# Overlap and Heilbronner's result for Möbius rings

## Model and statement

A ring has an even number $N\ge4$ of sites, each with one normalised p orbital, one π electron and Coulomb integral $\alpha$. Parallel neighbouring orbitals have resonance integral $\beta$ and overlap $S$, with $0\le S<1/2$; more distant integrals are zero. Define $\gamma=\beta-\alpha S$ and take $\gamma<0$. The energy $E_\pi$ is the sum of the orbital energies of all electrons, minus $N\alpha$. Three rings with the same parameters are compared:

- **Planar:** all bonds carry $\beta$ and $S$.
- **Inverted Möbius:** one bond carries $-\beta$ and $-S$.
- **Evenly twisted Möbius:** successive orbitals turn by $\pi/N$ about the bond axis. The two-centre integrals are taken as axially symmetric, so projection multiplies both $\beta$ and $S$ by $\cos(\pi/N)$. The total turn of $\pi$ inverts the closing bond.

Put $c=\cos(\pi/N)$ for the twisted ring and $c=1$ otherwise.

**Without overlap**, the Möbius levels are

$$E_k=\alpha+2c\beta\cos\frac{(2k+1)\pi}{N}.$$

For $N=4n$ the shell is closed. The inverted ring has $E_\pi=4\beta\operatorname{cosec}(\pi/N)$, and the twisted ring has $4\beta\cot(\pi/N)$, equal to the planar value. This equality is Heilbronner's result.

**With overlap**, each ring has

$$E_\pi=\gamma\left(X-2Nc^2S+R\right),\qquad 0\le R\le4Nc^3S^2,\tag{1}$$

where $X$ is its value of $E_\pi/\beta$ at $S=0$. For $N=4n$ the equality becomes

$$E_\pi^{\rm twisted}-E_\pi^{\rm planar}=2N\gamma S\sin^2\frac{\pi}{N}+O(S^2),\tag{2}$$

and the twisted ring lies lower throughout $0<S<1/2$.

## Proof

### Spectrum

Let $A$ have elements $c$ between neighbours, $-c$ on an inverted bond, and zero elsewhere. The Hamiltonian is $\alpha I+\beta A$ and the overlap matrix is $I+SA$, so an eigenvector of $A$ with eigenvalue $x$ has energy

$$E=\frac{\alpha+\beta x}{1+Sx}=\alpha+\gamma f(x),\qquad f(x)=\frac{x}{1+Sx}.$$

Coefficients $e^{ij\varphi}$ on sites $j$ give $x=2c\cos\varphi$. The planar ring requires $e^{iN\varphi}=1$, so $\varphi=2k\pi/N$. An inverted bond requires $e^{iN\varphi}=-1$, so $\varphi=(2k+1)\pi/N$. In both cases $k$ runs over $N$ consecutive integers.

Since $|x|\le2$ and $S<1/2$, the denominator is positive and $f$ increases with $x$; overlap preserves the order of the levels. For even $N$, the shift $\varphi\to\varphi+\pi$ pairs each $x$ with $-x$. The electrons therefore fill all levels with $x>0$, and any left over occupy levels with $x=0$:

$$E_\pi=2\gamma\sum_{x>0}f(x).\tag{3}$$

For a Möbius ring with $N=4n$, no level has $x=0$, and $k=-n,\dots,n-1$ form a closed shell. Multiplying the cosine sum by $2\sin(\pi/N)$ makes it telescope, with the result

$$\sum_{k=-n}^{n-1}\cos\frac{(2k+1)\pi}{N}=\operatorname{cosec}\frac{\pi}{N}.$$

Hence $X=4c\operatorname{cosec}(\pi/N)$.

### Where zero overlap enters

Write $p_k=2\cos(2k\pi/N)$ for the planar eigenvalues. Those of the twisted ring are their midpoints:

$$t_k=2\cos\frac{\pi}{N}\cos\frac{(2k+1)\pi}{N}=\frac{p_k+p_{k+1}}{2}.$$

For $N=4n$ the end values $p_{\pm n}$ vanish, so (3) gives

$$E_\pi^{\rm twisted}-E_\pi^{\rm planar}=2\gamma\sum_{k=-n}^{n-1}\left[f(t_k)-\frac{f(p_k)+f(p_{k+1})}{2}\right].$$

At $S=0$ the function $f$ is linear and every bracket vanishes, which proves Heilbronner's equality. For $S>0$, $f''=-2S/(1+Sx)^3<0$. Every bracket is then positive, and the twisted ring lies lower because $\gamma<0$.

### First correction

Insert the identity

$$f(x)=x-Sx^2+\frac{S^2x^3}{1+Sx}$$

into (3). By the pairing of levels,

$$2\sum_{x>0}x^2=\operatorname{tr}A^2=2Nc^2,$$

whatever the signs of the bonds. The remainder is $R=2S^2\sum_{x>0}x^3/(1+Sx)$, and $0<x\le2c$ bounds it by $4Nc^3S^2$. This proves (1). Subtracting the planar case, with $1-c^2=\sin^2(\pi/N)$, gives (2).

## Size in the six-ring

For $N=6$ both Möbius rings have two electrons in a degenerate pair at $x=0$. Without overlap, the inverted ring has $E_\pi=4\sqrt3\,\beta$, or 6.93 $\beta$, against $8\beta$ for planar benzene. Spreading the twist gives $6\beta$.

Take an assumed model overlap $S$ = 0.25. The last three columns give $E_\pi/\gamma$, so the comparison is at fixed $\gamma$.

| Ring | Positive $x$ | No overlap | First order | From (3) |
|---|---|---|---|---|
| Benzene | $2,1,1$ | 8 | 5.000 | 5.867 |
| Inverted | $\sqrt3,\sqrt3$ | 6.928 | 3.928 | 4.835 |
| Twisted | $3/2,3/2$ | 6 | 3.750 | 4.364 |

Benzene and the inverted ring receive the same first correction, $-12\gamma S$, which cancels in their difference. Their values of $2\sum_{x>0}x^3$ are 20 and $12\sqrt3$, so

$$E_\pi^{\rm inverted}-E_\pi^{\rm planar}=|\gamma|\left[8-4\sqrt3-(12\sqrt3-20)S^2+O(S^3)\right].$$

Evaluated from (3), this difference falls from 1.072 $|\gamma|$ to 1.032 $|\gamma|$, a change of 3.7%.

For the twisted ring the correction is $-9\gamma S$, and a first-order term survives:

$$E_\pi^{\rm twisted}-E_\pi^{\rm planar}=|\gamma|\left[2-3S+O(S^2)\right].$$

The difference falls from $2|\gamma|$ to 1.25 $|\gamma|$ at first order, and to 1.50 $|\gamma|$ with the remainders included, a change of 25%. At the assumed overlap benzene remains the lowest of the three rings, but its advantage over the evenly twisted ring shrinks by about a quarter.

The curve for the inverted ring starts flat, while that for the twisted ring falls at once, with initial slope $-3$. Each shows the energy of the six-ring above benzene, in units of $|\gamma|$, against $S$ at fixed $\gamma$, and is drawn with its first-order line. The line $2-3S$ overstates the fall: with the remainders included, the twisted ring stays above the inverted ring, and both stay above benzene, throughout $0\le S<1/2$.

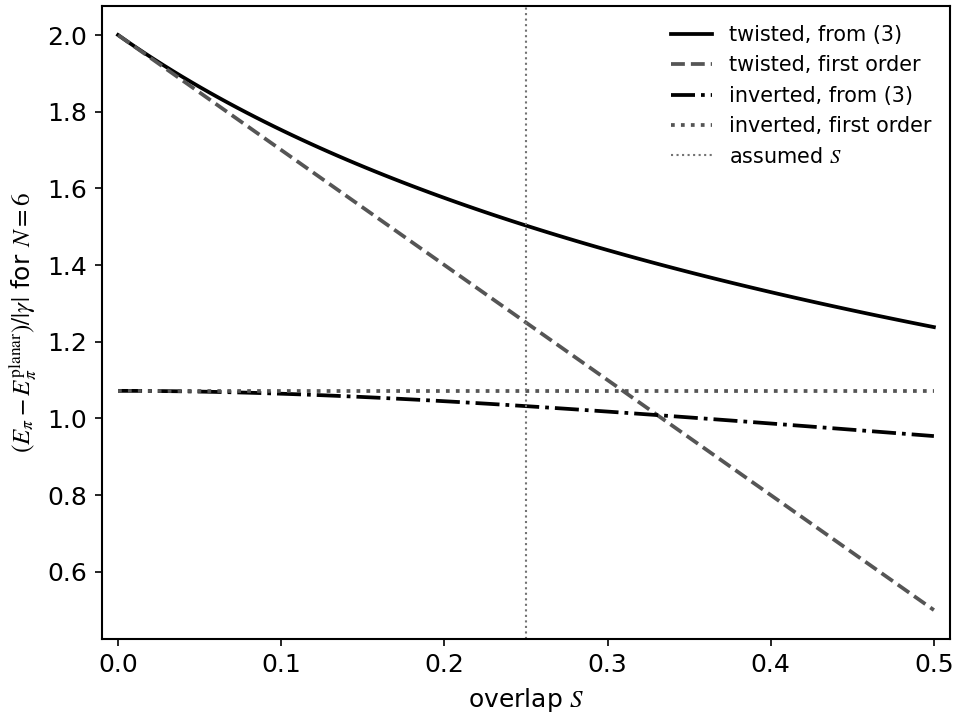

